# How much chlorine is left on Si(100) when HCl and H₂ desorption compete for the hydrogen?

## Question

I am modelling a Si(100) surface on which HCl has adsorbed dissociatively, so that it starts with equal coverages of hydrogen and chlorine. Call the coverages $h$ and $c$. On heating I allow two recombination channels: HCl leaves at the event rate $k_{\mathrm{HCl}}hc$, and H₂ leaves at the event rate $k_{\mathrm{H_2}}h^2$.

Every H₂ molecule takes away two hydrogen atoms that could have carried off chlorine, so some chlorine must be stranded when the hydrogen is gone. My first attempt was to share out the hydrogen in the ratio of the initial rates. That strands a fraction $2k_{\mathrm{H_2}}/(k_{\mathrm{HCl}}+2k_{\mathrm{H_2}})$ of the chlorine, but it ignores that the ratio of the rates changes as the layer empties.

Is there a closed form for the final chlorine coverage, including unequal starting coverages? Can it be zero? And what does the remainder mean for the silicon underneath?

## Answer

There is a closed form. For starting coverages $h_0$ and $c_0$ and a constant ratio $a=2k_{\mathrm{H_2}}/k_{\mathrm{HCl}}$, the chlorine left when the hydrogen is exhausted is

$$c_f=c_0\left[1-(1-a)\frac{h_0}{c_0}\right]^{1/(1-a)},$$

provided that $a\neq1$ and the bracket is positive. At $a=1$ it is $c_0e^{-h_0/c_0}$. If the bracket is zero or negative, which requires $a<1$, then $c_f=0$. For your equal coverages the result is $c_0\,a^{1/(1-a)}$, which is positive for every $a>0$ and lies below your estimate.

### 1. Premises and conventions

**P1. Coverages.** $h$ and $c$ are the numbers of adsorbed H and Cl atoms per surface silicon atom, quoted in monolayers (ML). The model has one adsorption site per surface atom, so $h+c\le1$. Both starting values are positive.

**P2. Rate laws.** The layer is randomly mixed and stays so, which makes the probability of finding a given pair of neighbours proportional to the product of their coverages. One event is the desorption of one molecule. The numbers of events per surface atom and unit time are

$$r_{\mathrm{HCl}}=k_1hc,\qquad r_{\mathrm{H_2}}=k_2h^2, \tag{1}$$

with the abbreviations $k_1=k_{\mathrm{HCl}}$ and $k_2=k_{\mathrm{H_2}}$. Both constants are positive, have the dimension of inverse time and do not depend on coverage. Factors that count neighbours or pairs are included in them.

**P3. First stage.** While the hydrogen desorbs, nothing else changes $h$ or $c$. There is no adsorption from the gas, no uptake into the bulk and no desorption of chlorides.

**P4. Temperature.** The temperature is constant during the first stage, and so are $k_1$ and $k_2$.

**P5. Second stage.** Starting from the limiting state of the first stage, the sample is heated further until the chlorine is gone. The model's hydrogen-free exit for chlorine is the desorption of SiCl₂; it contains no desorption of Cl atoms or of Cl₂.

Sections 2 to 6 use P1 to P4. Section 7 relaxes P3 and P4 and obtains bounds, and section 8 adds P5.

### 2. The balance equations, and why the hydrogen runs out

An HCl event removes one H and one Cl. An H₂ event removes two H. Hence $\dot h=-r_{\mathrm{HCl}}-2r_{\mathrm{H_2}}$ and $\dot c=-r_{\mathrm{HCl}}$, or

$$\frac{dh}{dt}=-k_1h\,(c+ah),\qquad \frac{dc}{dt}=-k_1hc,\qquad a\equiv\frac{2k_2}{k_1}. \tag{2}$$

The factor 2 in $a$ is the number of hydrogen atoms in H₂. Thus $ah/c$ is the ratio in which hydrogen *atoms* are being divided between the H₂ and HCl channels at a given moment.

Each equation in (2) has the form of a coverage multiplied by a finite loss rate. Integrating the logarithmic derivatives gives

$$h=h_0\exp\left[-k_1\int_0^t(c+ah)\,dt'\right],\qquad c=c_0\exp\left[-k_1\int_0^t h\,dt'\right].$$

Both coverages therefore stay positive at every finite time. By (2) both decrease, and a decreasing function that is bounded below has a limit as $t\to\infty$.

To find the limit of $h$, differentiate its reciprocal:

$$\frac{d}{dt}\frac1h=k_1\frac ch+2k_2\ \ge\ 2k_2 .$$

Integration from $0$ to $t$ gives

$$h(t)\le\frac{h_0}{1+2k_2h_0t}, \tag{3}$$

so $h\to0$ whatever the chlorine does. "When the hydrogen is exhausted" means this limit, and the quantity to be found is $c_f=\lim_{t\to\infty}c(t)$.

### 3. A change of variable makes the equations linear

Both right-hand sides of (2) contain the factor $k_1h$. Absorb it into a new, dimensionless independent variable,

$$s(t)=k_1\int_0^t h(t')\,dt'. \tag{4}$$

Since $k_1h$ is the probability per unit time that a given chlorine atom leaves as HCl, $e^{-s}$ is the probability that this atom is still on the surface. Because $h>0$, $s$ increases strictly with $t$ and can replace it. Dividing (2) by $ds/dt=k_1h$ gives

$$\frac{dc}{ds}=-c,\qquad \frac{dh}{ds}=-c-ah. \tag{5}$$

These equations are linear and have constant coefficients. The first has the solution

$$c=c_0e^{-s}. \tag{6}$$

Insert this into the second and multiply by the integrating factor $e^{as}$:

$$\frac{d}{ds}\left(he^{as}\right)=-c_0e^{-(1-a)s}.$$

Integrating from $s=0$, where $h=h_0$, gives

$$h=e^{-as}\left[h_0-c_0G(s)\right],\qquad G(s)=\int_0^s e^{-(1-a)\sigma}\,d\sigma. \tag{7}$$

The integral is elementary:

$$G(s)=\frac{1-e^{-(1-a)s}}{1-a}\quad(a\ne1),\qquad G(s)=s\quad(a=1). \tag{8}$$

For $a\neq1$, use $e^{-s}=c/c_0$ to eliminate $s$. The result is the path that the layer follows in the plane of the two coverages,

$$h=\frac{c}{1-a}+\left(h_0-\frac{c_0}{1-a}\right)\left(\frac{c}{c_0}\right)^{a}. \tag{9}$$

The rate constants enter (9) through their ratio alone. Multiplying both by the same factor changes how fast the path is travelled and leaves its end point where it was.

### 4. The end point

The limit $t\to\infty$ need not correspond to $s\to\infty$, because $ds/dt$ vanishes together with $h$. Call the limiting value $s_\infty$. The function $G$ starts at zero and increases strictly, since its integrand is positive. This leaves two possibilities.

**Either $G$ reaches $h_0/c_0$ at a finite value $s_f$:**

$$G(s_f)=\frac{h_0}{c_0}. \tag{10}$$

By (7), $s_f$ is then the unique zero of $h(s)$. As $h$ is positive at all finite times, $s(t)$ stays below $s_f$, and $s_\infty$ is finite. By continuity and (3), $h(s_\infty)=0$. Hence $s_\infty=s_f$, and (6) gives $c_f=c_0e^{-s_f}>0$.

**Or $G$ stays below $h_0/c_0$ for all finite $s$.** Then $h(s)$ has no zero. A finite $s_\infty$ would leave a positive hydrogen coverage in the limit, in contradiction with (3). Hence $s_\infty=\infty$ and $c_f=0$.

Equation (8) decides between them. For $a\ge1$ the integrand of $G$ is at least 1, so $G$ grows without bound and (10) has a solution for any starting coverages. For $a<1$, $G$ approaches $1/(1-a)$ from below, so (10) has a solution if and only if $h_0(1-a)<c_0$.

When the solution exists and $a\neq1$, inserting (8) into (10) gives

$$e^{-(1-a)s_f}=1-(1-a)\frac{h_0}{c_0}.$$

Raise both sides to the power $1/(1-a)$ and multiply by $c_0$:

$$\boxed{\,c_f=c_0\left[1-(1-a)\frac{h_0}{c_0}\right]^{1/(1-a)}\,} \tag{11}$$

For $a=1$, (10) reads $s_f=h_0/c_0$, so that

$$c_f=c_0\,e^{-h_0/c_0}. \tag{12}$$

This is also the limit of (11). With $\epsilon=1-a$, the logarithm of $c_f/c_0$ in (11) is $\epsilon^{-1}\ln(1-\epsilon h_0/c_0)$, which tends to $-h_0/c_0$ as $\epsilon\to0$ from either side.

The cases are collected here.

| Rate ratio | Starting coverages | Final chlorine coverage |
|---|---|---|
| $a>1$ | any | positive, given by (11) |
| $a=1$ | any | positive, given by (12) |
| $a<1$ | $h_0(1-a)<c_0$ | positive, given by (11) |
| $a<1$ | $h_0(1-a)\ge c_0$ | zero |

The last two cases join continuously, because the bracket in (11) goes to zero at the threshold and its exponent is positive there. In the last case both terms of (9) are non-negative, and the two coverages reach zero together as $t\to\infty$.

**A check against the original equations.** Equation (9) says that, for $a\ne1$, the combination

$$Q=c^{-a}\left(h-\frac{c}{1-a}\right)$$

is conserved. Its partial derivatives are $\partial Q/\partial h=c^{-a}$ and $\partial Q/\partial c=-c^{-a-1}(c+ah)$. With (2),

$$\frac{dQ}{dt}=-k_1h\,c^{-a}(c+ah)+k_1h\,c^{-a}(c+ah)=0 .$$

Equating the initial value of $Q$ with its value at $h=0$, $c=c_f>0$ returns (11).

**Why there is a threshold.** Follow the composition $u=h/c$ of the layer. From (5),

$$\frac{du}{ds}=\frac{-c-ah}{c}+\frac hc=-1+(1-a)\,u. \tag{13}$$

For $a<1$ there is a stationary composition $u^*=1/(1-a)$, at which hydrogen and chlorine are lost in the same proportion as they are present. A layer that starts below $u^*$ becomes steadily poorer in hydrogen and runs out of it while chlorine remains. A layer that starts above $u^*$ becomes steadily richer in hydrogen, so every chlorine atom eventually finds a partner. For $a\ge1$ the right-hand side of (13) is at most $-1$ at every composition, and no initial excess of hydrogen clears the surface.

Whenever $c_f>0$, separating the variables in (13) and integrating from $u=h_0/c_0$ down to $u=0$ gives one expression for both (11) and (12):

$$\ln\frac{c_0}{c_f}=s_f=\int_0^{h_0/c_0}\frac{du}{1+(a-1)u}. \tag{14}$$

The integrand is positive and decreases with $a$. The surviving fraction $c_f/c_0$ therefore rises with $a$ and falls with $h_0/c_0$. It depends on the starting coverages through their ratio alone, so halving both of them halves the remainder.

### 5. The amounts desorbed and the time required

Let $Y_{\mathrm{HCl}}$ and $Y_{\mathrm{H_2}}$ be the total numbers of molecules released per surface atom in the first stage. Counting chlorine atoms gives $c_0=Y_{\mathrm{HCl}}+c_f$, and counting hydrogen atoms gives $h_0=Y_{\mathrm{HCl}}+2Y_{\mathrm{H_2}}$. Thus

$$Y_{\mathrm{HCl}}=c_0-c_f,\qquad Y_{\mathrm{H_2}}=\tfrac12\,(h_0-c_0+c_f). \tag{15}$$

The same counting at an intermediate time gives $c_0-c$ for the HCl released so far, and $\tfrac12[(h_0-h)-(c_0-c)]$ for the H₂.

The time is recovered by inverting (4):

$$t(s)=\frac1{k_1}\int_0^s\frac{d\sigma}{h(\sigma)}, \tag{16}$$

with $h(\sigma)$ from (7). Equations (6), (7) and (16) are the complete solution in parametric form.

They can be supplemented by a bound on the approach to the end point. Since $c>c_f$ at every finite time, (2) gives $\dot h\le-k_1c_fh$. Also, each chlorine atom that is still going to leave needs one of the hydrogen atoms still present, so $c-c_f\le h$. Together these give

$$0<c(t)-c_f\le h(t)\le h_0\,e^{-k_1c_ft}. \tag{17}$$

The logarithmic decay rate of the hydrogen, $k_1(c+ah)$, tends to $k_1c_f$. When $c_f>0$, the last of the hydrogen therefore disappears with the time constant $1/(k_1c_f)$. The ratio $ah/c$ tends to zero in this case, so the share of the departing hydrogen that leaves as HCl tends to one, even if $a$ is large.

### 6. Equal coverages from HCl

Dissociative adsorption of HCl supplies one H for each Cl, so $h_0=c_0$. The bracket in (11) reduces to $a$, and

$$\frac{c_f}{c_0}=f(a)=a^{1/(1-a)},\qquad f(1)=e^{-1}. \tag{18}$$

The condition for a vanishing remainder would read $1-a\ge1$, which no positive $a$ satisfies. **A layer formed from HCl alone cannot be cleared of chlorine by these two channels.** The same conclusion follows directly from (2), which gives

$$\frac{d}{dt}(c-h)=2k_2h^2>0 .$$

The difference $c-h$ starts at zero, is unchanged by an HCl event and gains two atoms with each H₂ event. It ends at $c_f=2Y_{\mathrm{H_2}}$, in agreement with (15).

Two simple values are $f(1/2)=1/4$ and $f(2)=1/2$. The second says that equal event constants, $k_1=k_2$, strand half of the chlorine. For $a\to0$ the ratio $f/a=a^{a/(1-a)}$ tends to 1, so the remainder vanishes in proportion to $a$. For $a\to\infty$, $\ln f=-\ln a/(a-1)$ tends to zero and $f\to1$.

By (14), $f$ increases strictly between these limits. Each surviving fraction between 0 and 1 thus belongs to one value of $a$, and so does each ratio of the integrated yields,

$$\frac{Y_{\mathrm{H_2}}}{Y_{\mathrm{HCl}}}=\frac{f}{2(1-f)} .$$

Now compare with your estimate. At any moment, the share of the departing hydrogen that leaves as HCl is

$$\frac{c}{c+ah}=\frac1{1+au}.$$

You kept it at its initial value $1/(1+a)$. But $c-h>0$ for $t>0$, so $u<1$ and the share exceeds its initial value throughout the run. Summing over all the hydrogen gives $Y_{\mathrm{HCl}}>c_0/(1+a)$, and therefore

$$f(a)<\frac{a}{1+a}.$$

The right-hand side is your fraction, which is thus a strict upper bound.

The bound $f(a)<a/(1+a)$ is seen in the plot of the surviving fraction against $a$, where the exact curve for $h_0=c_0$ lies below your estimate throughout and the gap closes only for very small and very large $a$. The results of section 4 for two unequal starting coverages are drawn for comparison. With $h_0=c_0/2$ more than half of the chlorine always remains, whereas with $h_0=2c_0$ the surface is cleared of chlorine for $a\le1/2$.

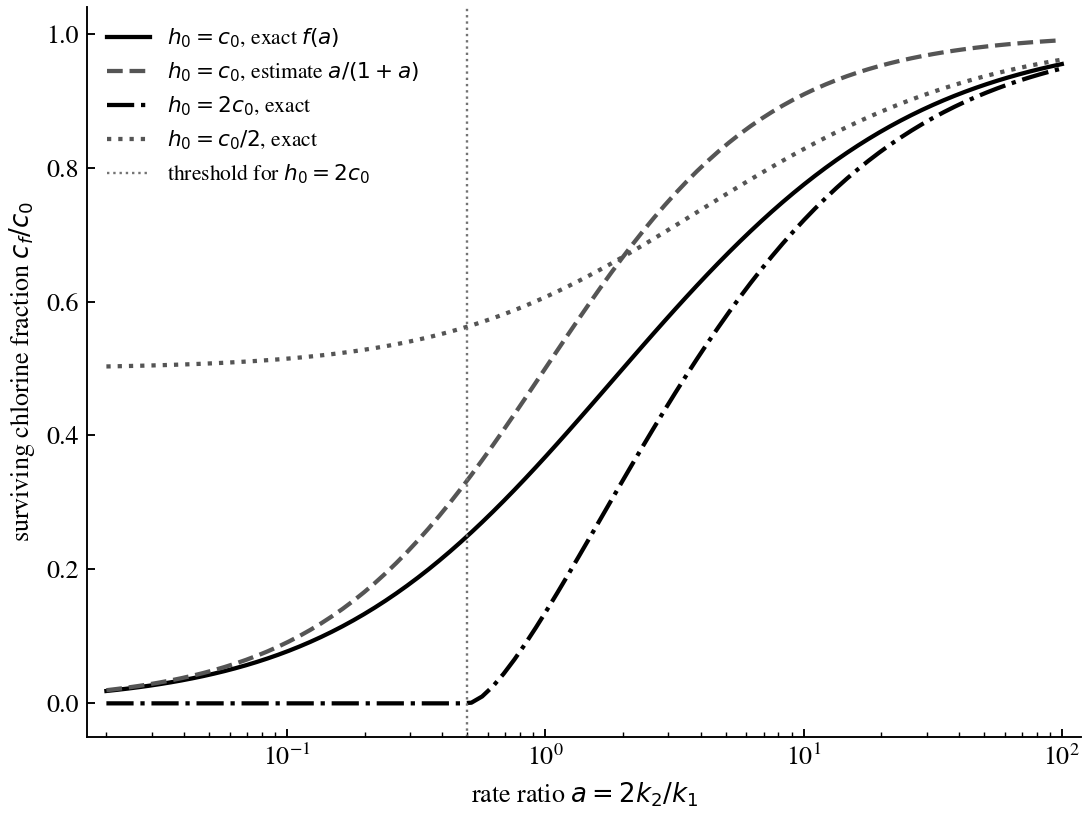

### 7. A changing temperature, or an early chloride channel

First drop P4 and let $k_1$ and $k_2$ depend on time. The argument for (3) goes through with $k_2t$ replaced by $\int_0^t k_2\,dt'$, so the hydrogen is exhausted provided that this integral diverges. If the ratio $a$ stays constant, put $k_1$ inside the integral in (4). Equations (5) are then unchanged, and so is the end point. For Arrhenius constants with equal activation energies and constant prefactors, (11) and (12) therefore hold for any heating schedule that exhausts the hydrogen.

Next let $a$ vary within a range $0<a_-\le a\le a_+$. Also relax P3 by allowing an extra channel that removes chlorine without removing hydrogen, at a rate that vanishes at least in proportion to $c$, so that $c$ stays positive. Let $y$ be the amount of HCl released up to a given time. It increases strictly, since $\dot y=k_1hc>0$, and can serve as the independent variable. The hydrogen balance becomes

$$\frac{dh}{dy}=-1-\frac ac\,h,\qquad c\le c_0-y,$$

with equality in the second relation when the extra channel is absent. Regard $a/c$ as a function of $y$ along the actual run, and define $P(y)=\int_0^y(a/c)\,dy'$. The integrating factor $e^P$ gives

$$h\,e^{P(y)}=h_0-J(y),\qquad J(y)=\int_0^y e^{P(y')}\,dy'. \tag{19}$$

For constant $a$ and no extra channel, $e^P=(1-y/c_0)^{-a}$, and $J$ becomes

$$J_a(y)=\int_0^y\left(1-\frac{y'}{c_0}\right)^{-a}dy'.$$

The substitution $y'=c_0(1-e^{-\sigma})$ turns this into $c_0G$. Write $c_f(a)$ for the constant-ratio result of section 4. By (10), when $c_f(a)$ is positive, the increasing function $J_a$ reaches $h_0$ at $y=c_0-c_f(a)$.

**Lower bound.** In the actual run $a/c\ge a_-/(c_0-y)$, so $J\ge J_{a_-}$. Since $h>0$, (19) requires $J<h_0$, and hence $J_{a_-}(y)<h_0$ at all times. The final HCl yield $y_\infty$ therefore obeys

$$c_0-y_\infty\ \ge\ c_f(a_-). \tag{20}$$

If $c_f(a_-)=0$, this holds simply because $y_\infty\le c_0$. The left-hand side is the chlorine that does not leave as HCl. At constant $a$, opening a hydrogen-free channel early can thus not reduce that amount below the value found in section 4.

**Upper bound.** Take the extra channel to be absent and the hydrogen to be exhausted, and call the final chlorine coverage $c_\infty=c_0-y_\infty$. If $c_\infty>0$, then $P$ stays finite, and $h\to0$ in (19) gives $J(y_\infty)=h_0$. Since $a\le a_+$ implies $J\le J_{a_+}$, it follows that $J_{a_+}(y_\infty)\ge h_0$, or $c_\infty\le c_f(a_+)$. If $c_\infty=0$, this inequality holds as well. Combined with (20),

$$c_f(a_-)\le c_\infty\le c_f(a_+). \tag{21}$$

The remainder after any such heating schedule lies between the isothermal remainders for the smallest and largest ratio met on the way.

### 8. What happens to the remainder

Once the hydrogen is gone, both rates in (1) vanish, however large the constants are made by further heating. The remainder cannot leave as HCl, because P3 supplies no new hydrogen. By P5 it leaves as a silicon chloride; this conclusion rests on the exclusion of Cl and Cl₂ desorption in that premise.

Each SiCl₂ molecule carries two chlorine atoms and one silicon atom. The amount of silicon removed, in monolayers, is therefore

$$\Delta_{\mathrm{Si}}=Y_{\mathrm{SiCl_2}}=\tfrac12\,c_f. \tag{22}$$

For equal starting coverages, (15) gives $Y_{\mathrm{H_2}}=c_f/2$ too. One silicon atom is then etched for every H₂ molecule released. Over a full cycle of adsorption and heating, a fraction $1-f$ of the adsorbed HCl returns to the gas as HCl, and the fraction $f$ undergoes the net reaction

$$\mathrm{Si(s)}+2\,\mathrm{HCl}\longrightarrow\mathrm{SiCl_2}+\mathrm{H_2}.$$

### 9. Numerical illustration

Take a model Si(100) surface with every site filled by dissociated HCl, so that $h_0=c_0=$ 0.5 ML, and hold it at $T=$ 800 K. Let the constants have the Arrhenius form

$$k_1=\nu\,e^{-E_1/k_BT},\qquad k_2=\nu\,e^{-E_2/k_BT},$$

where $k_B$ is Boltzmann's constant. The common prefactor is assumed to be $\nu=$ 1 × 10¹⁵ s⁻¹, and the activation energies are assumed to be $E_1=$ 2.6 eV for HCl and $E_2=$ 2.5 eV for H₂. All the results below belong to the model with these assumed parameters.

The constants are $k_1=$ 0.0418 s⁻¹ and $k_2=$ 0.178 s⁻¹. Their prefactor cancels in the ratio, which is $a=2e^{(E_1-E_2)/k_BT}=$ 8.53. Equation (18) gives $f=$ 0.752, and the residual chlorine coverage is

**$c_f=$ 0.376 ML, or 75.2% of the chlorine adsorbed.**

Sharing the hydrogen in the ratio of the initial rates would give the larger value of 0.448 ML.

For the course of the desorption, solve (7) for $s$ at chosen values of $h$. Then (6) gives the chlorine coverage, (16) the time, and the atom counts of section 5 the amounts released.

| $h/h_0$ | $t$ (s) | $c$ (ML) | HCl released (ML) | H₂ released (ML) |
|---|---|---|---|---|
| 1 | 0 | 0.5 | 0 | 0 |
| 1/2 | 4.81 | 0.466 | 0.0338 | 0.108 |
| 1/10 | 33.5 | 0.410 | 0.0899 | 0.180 |
| 1/100 | 136 | 0.381 | 0.119 | 0.188 |
| 0 | $\infty$ | 0.376 | 0.124 | 0.188 |

The share of the departing hydrogen that leaves as HCl rises from 10.5% at the start to 89.9% when a hundredth of the hydrogen is left. The final decay has the time constant $1/(k_1c_f)=$ 63.7 s.

If the temperature instead varies in any way between 750 K and 850 K until the hydrogen is exhausted, $a$ stays between 7.83 (at the hot end) and 9.40 (at the cold end). By (21), the remainder then lies between 0.370 ML and 0.383 ML.

For the isothermal run at 800 K, the second stage removes the remaining 0.376 ML of chlorine as SiCl₂, and by (22) it takes 0.188 ML of silicon with it.